# Activation strain tensor for regrowth of a bent (100) silicon bar

## Problem

A model silicon bar has an amorphous layer on each of its two (100) faces. It is bent at 813 K, so that one crystal–amorphous interface carries a uniaxial in-plane tension $\sigma$ = 0.5 GPa and the opposite one a uniaxial compression of the same magnitude. Both layers regrow by solid-phase epitaxy. The rate readings are assumed data of the model:

| Run at 813 K | Reading |
|---|---|
| Face in tension | $v_+$ = 0.068 nm/s |
| Face in compression | $v_-$ = 0.052 nm/s |
| Hydrostatic pressure $P$ = 2 GPa, rate relative to zero stress | $v_P/v_0$ = 2.7 |

Find

1. the activation strain tensor $V_{ij}$;
2. the zero-stress rate $v_0$ and the factor by which the tension changes it;
3. the factor for the same tension applied along both in-plane axes.

**Conventions.** Tensile stress is positive. Axes 1 and 2 lie in the interface along cube axes, and axis 3 is its normal. The rate at zero stress and the same temperature is $v_0$.

**Premises.** Both faces have the same temperature and the same $v_0$. The stress at each interface is uniform and constant. Growth is a one-way activated process whose prefactor and tensor $V_{ij}$ do not depend on stress. The rate law, averaged over successive atomic layers, is unchanged by a quarter turn about axis 3.

## Result

$$v=v_0\exp\!\left(\frac{1}{k_BT}\sum_{i,j}V_{ij}\sigma_{ij}\right),\qquad V=\begin{pmatrix}V_{11}&0&0\\0&V_{11}&0\\0&0&V_{33}\end{pmatrix}$$

$$V_{11}=\frac{k_BT}{2\sigma}\ln\frac{v_+}{v_-},\qquad V^*=-\frac{k_BT}{P}\ln\frac{v_P}{v_0},\qquad V_{33}=V^*-2V_{11}$$

Here $V^*$ is the trace of $V$. For the model bar:

- $V_{11}=V_{22}$ = 3.01 Å³ and $V_{33}$ = −11.6 Å³.
- $v_0$ = 0.0595 nm/s, and the uniaxial tension multiplies it by 1.14.
- Equal tension along both in-plane axes multiplies it by 1.31.

## Solution

**Rate law.** Write $v=A\exp(-G^*/k_BT)$ and take the activation free energy to first order in stress:

$$G^*(\sigma)=G^*(0)-\sum_{i,j}V_{ij}\sigma_{ij}.$$

The tensor $V$ is symmetric, and the sum runs over all nine pairs, so each shear component enters twice. Division by $v_0=A\exp[-G^*(0)/k_BT]$ gives the stated law.

**Symmetry.** Let $Q$ be the quarter turn about axis 3. Invariance of the rate for every stress requires $QVQ^{T}=V$, that is,

$$\begin{pmatrix}V_{22}&-V_{12}&-V_{23}\\-V_{12}&V_{11}&V_{13}\\-V_{23}&V_{13}&V_{33}\end{pmatrix}=\begin{pmatrix}V_{11}&V_{12}&V_{13}\\V_{12}&V_{22}&V_{23}\\V_{13}&V_{23}&V_{33}\end{pmatrix}.$$

Hence $V_{11}=V_{22}$ and $V_{12}=0$. The conditions $V_{13}=-V_{23}$ and $V_{23}=V_{13}$ make both of these components zero. Two unknowns remain.

**Bending data.** For a bar axis at angle $\theta$ to axis 1, the stress components are $\sigma_{11}=\sigma\cos^2\theta$, $\sigma_{22}=\sigma\sin^2\theta$ and $\sigma_{12}=\sigma\sin\theta\cos\theta$. Since $V_{12}=0$,

$$\sum_{i,j}V_{ij}\sigma_{ij}=V_{11}\sigma(\cos^2\theta+\sin^2\theta)=V_{11}\sigma.$$

The direction of the bar axis in the plane therefore drops out. The two faces obey $v_\pm=v_0\exp(\pm V_{11}\sigma/k_BT)$. Their ratio gives the formula for $V_{11}$, and their product gives $v_0=\sqrt{v_+v_-}$.

With $k_BT$ = 11.2 GPa Å³,

$$V_{11}=\frac{11.2\ \text{GPa Å}^3}{2\times 0.5\ \text{GPa}}\ln\frac{0.068\ \text{nm/s}}{0.052\ \text{nm/s}}=3.01\ \text{Å}^3.$$

**Pressure data.** Hydrostatic pressure means $\sigma_{ij}=-P\delta_{ij}$, so $v_P=v_0\exp(-PV^*/k_BT)$ with $V^*=2V_{11}+V_{33}$. Thus

$$V^*=-\frac{11.2\ \text{GPa Å}^3}{2\ \text{GPa}}\ln 2.7=−5.57\ \text{Å}^3,$$

$$V_{33}=V^*-2V_{11}=−11.6\ \text{Å}^3.$$

**Rates under tension.** The zero-stress rate is

$$v_0=\sqrt{(0.068\ \text{nm/s})(0.052\ \text{nm/s})}=0.0595\ \text{nm/s}.$$

The uniaxial factor is $v_+/v_0=\exp(V_{11}\sigma/k_BT)$ = 1.14. For $\sigma_{11}=\sigma_{22}=\sigma$ the exponent doubles, and the factor becomes

$$\exp\!\left(\frac{2V_{11}\sigma}{k_BT}\right)=\frac{v_+}{v_-}=1.31.$$

**Why the trace does not suffice.** A scalar law that uses the mean stress $\sigma/3$ with $V^*$ would give the tension face the factor $\exp(V^*\sigma/3k_BT)$ = 0.921. This is a retardation, whereas the bending data give an enhancement. The signs differ because $V_{11}$ is positive while the trace is negative: in this model, in-plane tension and hydrostatic pressure both speed regrowth.

The relative rate $v/v_0$ is plotted against the in-plane stress $\sigma$, negative for compression, at 813 K with $V_{11}$ = 3.01 Å³ and $V^*$ = −5.57 Å³ held fixed. Both tensor-law curves rise with tension, the equal biaxial one more steeply, while the scalar law falls and misses the two bent-bar readings that fix the uniaxial curve.

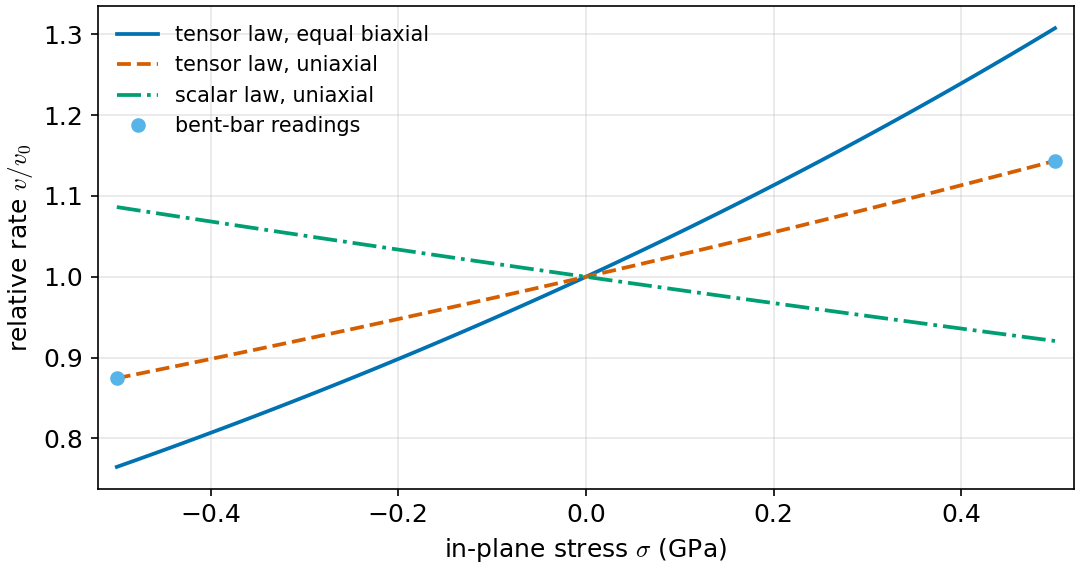

